Condensed yield of ammonium halide from an off-stoichiometric exhaust stream

An exhaust stream carries ammonia, a hydrogen halide HX and a carrier gas. On reaching a section of line at temperature T, some of the two reactants may leave the gas as solid ammonium halide:

NH₃(g) + HX(g) ⇌ NH₄X(s)

The task is to find how much solid forms when the two reactants arrive in unequal amounts.

1. Premises and conventions

(a) The gas is ideal. Temperature T and total pressure P are uniform and constant in the section considered.

(b) The solid is pure NH₄X. No solid enters with the gas.

(c) The reaction above is the sole reaction. The gas contains NH₃, HX and a carrier that neither reacts nor condenses. In particular, the solid evaporates as separate NH₃ and HX molecules.

(d) The gas stays in the section long enough to reach equilibrium.

(e) The stream is dilute: both reactant pressures are small compared with P. This premise enters in step 4, and step 8 bounds the error it causes.

Consider a parcel of gas that contains N moles in total before condensation, of which n_A are NH₃ and n_B are HX. The initial partial pressures are

a = P n_A/N for NH₃,
b = P n_B/N for HX.

"Initial" means after mixing and before any solid has formed. Let ξ be the number of moles of NH₄X that condense from the parcel. The amount condensed, expressed in pressure units, is

x = P ξ/N.

Thus x is the condensed mole number per mole of incoming gas, multiplied by P. It has the same scale as a and b, so x = a would mean that all the ammonia had condensed.

The abbreviation m = min(a, b) denotes the initial pressure of the limiting reactant.

2. The equilibrium condition

At constant T and P, the equilibrium state minimizes the Gibbs energy G. Condensing dξ moles of solid removes dξ moles of each reactant from the gas, so

dG/dξ = μ_S − μ_A − μ_B,

where μ_S, μ_A and μ_B are the chemical potentials of the solid, NH₃ and HX. For ideal gases with reference pressure p°,

μ_A = μ_A° + RT ln(p_A/p°),
μ_B = μ_B° + RT ln(p_B/p°).

At fixed T and P the potential μ_S of the pure solid is a constant. Define

K = (p°)² exp[(μ_S − μ_A° − μ_B°)/(RT)].

K has the unit of pressure squared. Substitution gives

dG/dξ = RT ln[K/(p_A p_B)].

The sign of this derivative gives the direction of change:

• If p_A p_B > K, the derivative is negative, and forming solid lowers G.
• If p_A p_B < K, the derivative is positive, and forming solid raises G.
• If solid and gas are in equilibrium, the derivative is zero and p_A p_B = K.

K is therefore the product of the two partial pressures over the solid. It is written here for the evaporation direction, so a small K means a solid that holds its vapour tightly.

3. Material balance

After ξ moles have condensed, the gas contains n_A − ξ moles of NH₃, n_B − ξ moles of HX and N − 2ξ moles in total. At constant total pressure,

p_A = P (n_A − ξ)/(N − 2ξ) = (a − x)/(1 − 2x/P),
p_B = P (n_B − ξ)/(N − 2ξ) = (b − x)/(1 − 2x/P).

The denominator expresses the loss of two gas molecules for each formula unit of solid. The carrier's partial pressure thereby rises.

The product p_A p_B falls steadily as x grows. To see this, write u = a − x, v = b − x and w for the carrier's initial pressure, so that P − 2x = u + v + w. Then

d ln(p_A p_B)/dx = 4/(u + v + w) − 1/u − 1/v.

Since (u + v)² − 4uv = (u − v)² ≥ 0, one has 1/u + 1/v = (u + v)/(uv) ≥ 4/(u + v). With w > 0, this exceeds 4/(u + v + w), and the derivative is negative.

As x runs from 0 to m, the product therefore falls from ab to 0 without turning back. Two cases follow:

• If ab ≤ K, then p_A p_B < K for every x > 0. Any solid would raise G, so the equilibrium amount is x = 0.
• If ab > K, the product passes through K at one value of x between 0 and m. G falls up to that value and rises beyond it, so it is the equilibrium amount.

The condition for solid to form is thus ab > K. It involves the product of the inlet pressures, so a large excess of one reactant can bring a small amount of the other above the threshold.

4. The dilute stream

Since x < m and m is small compared with P, the dilute premise replaces 1 − 2x/P by 1. The partial pressures become

p_A = a − x,
p_B = b − x,

and the equilibrium condition for ab > K becomes

(a − x)(b − x) = K.

Multiplying out gives a quadratic equation:

x² − (a + b)x + (ab − K) = 0.

Its discriminant is

(a + b)² − 4(ab − K) = (a − b)² + 4·K.

With the abbreviation

S = √[(a − b)² + 4·K],

the two roots are

x₋ = (a + b − S)/2,
x₊ = (a + b + S)/2.

5. Choosing the root

Because K > 0, S is larger than |a − b|. Two identities are needed:

(a + b + |a − b|)/2 = max(a, b),
(a + b − |a − b|)/2 = min(a, b).

The first shows that x₊ > max(a, b). This root would require more of each reactant than the stream supplied and would make both residual pressures negative. It is rejected.

The second shows that x₋ < min(a, b), so x₋ leaves both residual pressures positive. Furthermore, x₋ > 0 requires a + b > S. Both sides are positive, so squaring preserves the inequality:

(a + b)² > (a − b)² + 4·K, which is the same as ab > K.

The physical root is therefore x₋, and the result is

x = [a + b − √((a − b)² + 4·K)]/2 for ab > K,
x = 0 for ab ≤ K.

The two branches join continuously, since at ab = K the square root equals a + b.

When one reactant is in large excess, the first branch subtracts two nearly equal numbers. Multiplying numerator and denominator by a + b + S removes that subtraction:

x = 2(ab − K)/(a + b + S).

This form is algebraically identical to the first branch and suits a spreadsheet or controller with limited precision.

6. What remains in the gas, and the limit of small K

Let r = m − x be the residual pressure of the limiting reactant, and let D = |a − b| be the initial excess of the other. Condensation removes equal amounts of both, so the residual pressure of the excess reactant is r + D. Equilibrium then reads

r(r + D) = K,

with the positive solution

r = [√(D² + 4·K) − D]/2 = 2·K/[D + √(D² + 4·K)].

Three bounds follow directly from r(r + D) = K.

First, r² ≤ K, and hence

0 < m − x ≤ √K.

As K tends to zero, √K tends to zero, so x tends to min(a, b). This holds for equal and unequal feeds alike. For a = b the bound is reached, and x = a − √K.

Second, for unequal feeds, r + D > D gives r < K/D.

Third, r + D is the excess reactant's residual pressure, which is below its initial value max(a, b). Hence r > K/max(a, b).

For a stream rich in HX, with b > a, the last two bounds combine to

K/b < a − x < K/(b − a).

Dividing by a gives bounds on the condensed fraction of the ammonia, Y = x/a:

1 − K/[a(b − a)] < Y < 1 − K/(ab).

The halide excess thus fixes the residual ammonia within a narrow interval when a is small compared with b. The upper bound on Y also shows that the condensed fraction depends on how far the product ab lies above K.

7. Response to a change in feed or in K

Differentiate (a − x)(b − x) = K with respect to a, holding b and K fixed:

(1 − ∂x/∂a)(b − x) − (∂x/∂a)(a − x) = 0.

Solving for the derivative, and repeating the step for b, gives

∂x/∂a = p_B/(p_A + p_B),
∂x/∂b = p_A/(p_A + p_B).

The two responses add up to 1. The response to a reactant is proportional to the residual pressure of its partner. In an HX-rich stream, additional ammonia therefore produces more solid than the same additional amount of HX.

Differentiating with respect to K gives −(p_A + p_B) ∂x/∂K = 1. Since p_A + p_B = a + b − 2x = S,

∂x/∂K = −1/S.

A larger K therefore means less solid.

8. Error from the dilute premise

Let X be the condensed amount when the denominator from step 3 is retained. It satisfies

(a − X)(b − X) = K(1 − 2X/P)².

This is the dilute equation with K replaced by the smaller value

k = K(1 − 2X/P)².

Because X < m, X is the lower root of that equation. Step 7 showed that the lower root increases when K decreases, so X > x: the dilute formula slightly underestimates the amount of solid.

To bound the difference, factor K − k:

K − k = K(2X/P)(2 − 2X/P) < 4·K·X/P < 4·K·m/P.

Between k and K, the magnitude of the slope, 1/S, is smaller than 1/|a − b|. For a ≠ b it follows that

0 < X − x < 4·K·m/(P|a − b|).

For fixed a, b and K, this bound tends to zero as P grows.

9. From pressure units to mass of solid

Let F be the total molar flow entering the section. By the definition of x, the solid forms at the molar rate F x/P. With M the molar mass of NH₄X, the mass rate is

mass rate = M F x/P.

The ratio x/P is the number of moles of solid formed per mole of incoming gas.

10. Illustration: HCl-rich epitaxy exhaust with a small ammonia leak

A model epitaxy exhaust consists of hydrogen carrier gas and HCl. A small ammonia leak enters upstream of a heated line section, where HX is HCl and the solid is NH₄Cl. The conditions are:

Total pressure P: 100 kPa
Gas and wall temperature T: 420 K
Initial NH₃ pressure a: 5 Pa
Initial HCl pressure b: 1000 Pa
Total molar flow F: 0.1 mol/s
Assumed equilibrium product K at T: 1000 Pa²

K is a parameter of the model, so the yields below belong to the model.

Threshold. The inlet product is ab = 5000 Pa², which exceeds K. Solid forms.

Condensed amount. The square root is

S = √[(a − b)² + 4·K] = 997.008 Pa,

and therefore

x = (a + b − S)/2 = 3.996 Pa.

The condensed fraction of the ammonia is x/a = 79.9 percent. The small-K limit min(a, b) would have given 5 Pa, which is 1.25 times the equilibrium amount.

The condensed fraction x/a of the ammonia is plotted against the initial HCl pressure b for initial NH₃ pressures of 5 Pa, 20 Pa and 100 Pa, with K held at 1000 Pa². Each curve leaves zero at the threshold b = K/a and then climbs toward complete condensation. The smaller the leak, the more HCl is needed before any solid forms.

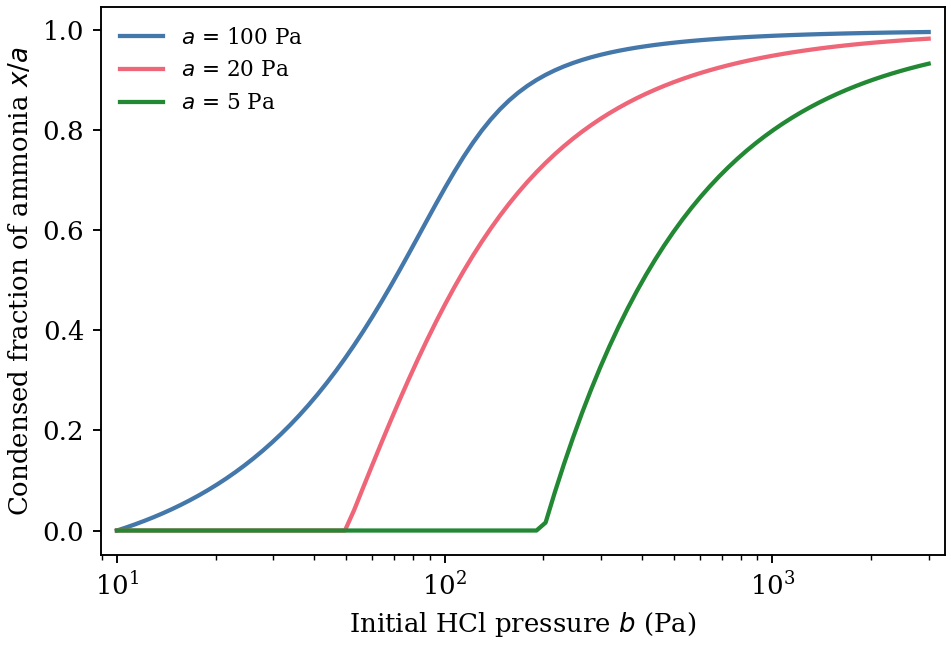

Residual gas. The gas leaving the section contains 1.0040 Pa of NH₃ and 996.00 Pa of HCl in the dilute description. The bounds from step 6 place the residual ammonia between K/b = 1.0000 Pa and K/(b − a) = 1.0050 Pa, and the calculated value lies between them.

Response to a larger leak. At this operating point, ∂x/∂a = 0.9990. For a small increase in the leak, this is the fraction of the additional ammonia that condenses. It is larger than the average fraction x/a, because the ammonia needed to reach the threshold has already been supplied.

Dilution check. Retaining the change in total gas amount raises x by 1.60 × 10⁻⁴ Pa. The bound from step 8 is 2.01 × 10⁻⁴ Pa.

Mass of solid. With a formula mass of 53.49 amu for NH₄Cl, the solid forms at 0.214 mg/s. During a leak lasting 3600 s, 0.769 g of ammonium chloride forms.